Follow one photon that is inside a ring resonator at the moment the laser pulse feeding it ends. The ring is a computed model with dimensions typical of silicon photonics, and light circulates in it one way only. The photon has two ways out: through the coupler into the output waveguide, or lost inside the ring by absorption or scattering. What is its chance of reaching the output, and how much of the circulating power does the coupler remove per lap?

Start in panel (b), just before 600 ps. The blue curve is flat, so the stored energy is constant, and the gap between it and the dotted input line is power being lost in the ring. I read this gap as $L = 0.80 \pm 0.02$, in units of the input power.

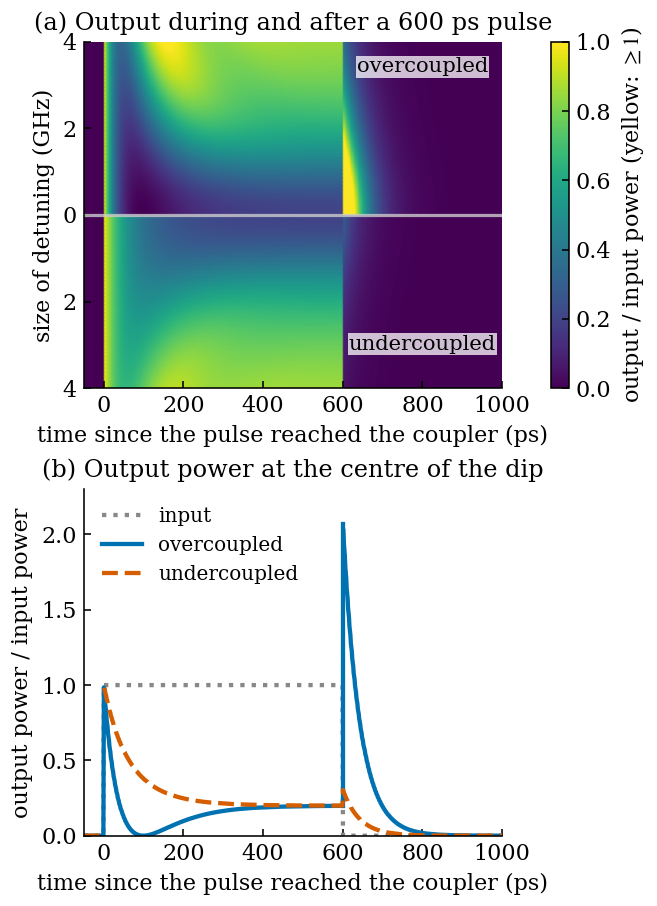

Now the input stops. The ring still holds the same energy, so for an instant it still loses $L$ internally. The output, however, is now only light leaking from the ring. Read the top of the blue spike and call it $P$; $\pm 0.05$ is a fair reading error. Our photon's chance of reaching the output is the coupler's share of all departures:

$$\eta = \frac{P}{P+L} = 0.72 \pm 0.01.$$

The leak was just as strong before 600 ps, but there it met the passing laser light in antiphase. Amplitudes subtract, so the output should have been $(\sqrt{P}-1)^2$. Put in your $P$ and compare the result with the plateau.

Next, the photon's lifetime. The blue spike falls to half its height in about $30 \pm 5$ ps. For an exponential decay, the mean stay is

$$\tau = \frac{30\ \text{ps}}{\ln 2} \approx 43 \pm 7\ \text{ps}.$$

One lap takes 0.88 ps, so the photon makes about $49 \pm 8$ laps on average. The power fraction taken by the coupler on each pass is therefore

$$\frac{\eta}{49} = \frac{0.72}{49} \approx 1.5 \pm 0.3\,\%.$$

Nearly all of this uncertainty comes from the half-height time; the spike's height hardly contributes.

The orange curve belongs to a second ring, in which the loss and coupling factors have been exchanged. It settles to the same plateau, so $L$ is the same, but its spike gives $\eta \approx 0.27$. A photon in that ring would most likely never reach the output. While the pulse is on, the settled power can't distinguish the two rings; switching it off reveals which exit the photons prefer.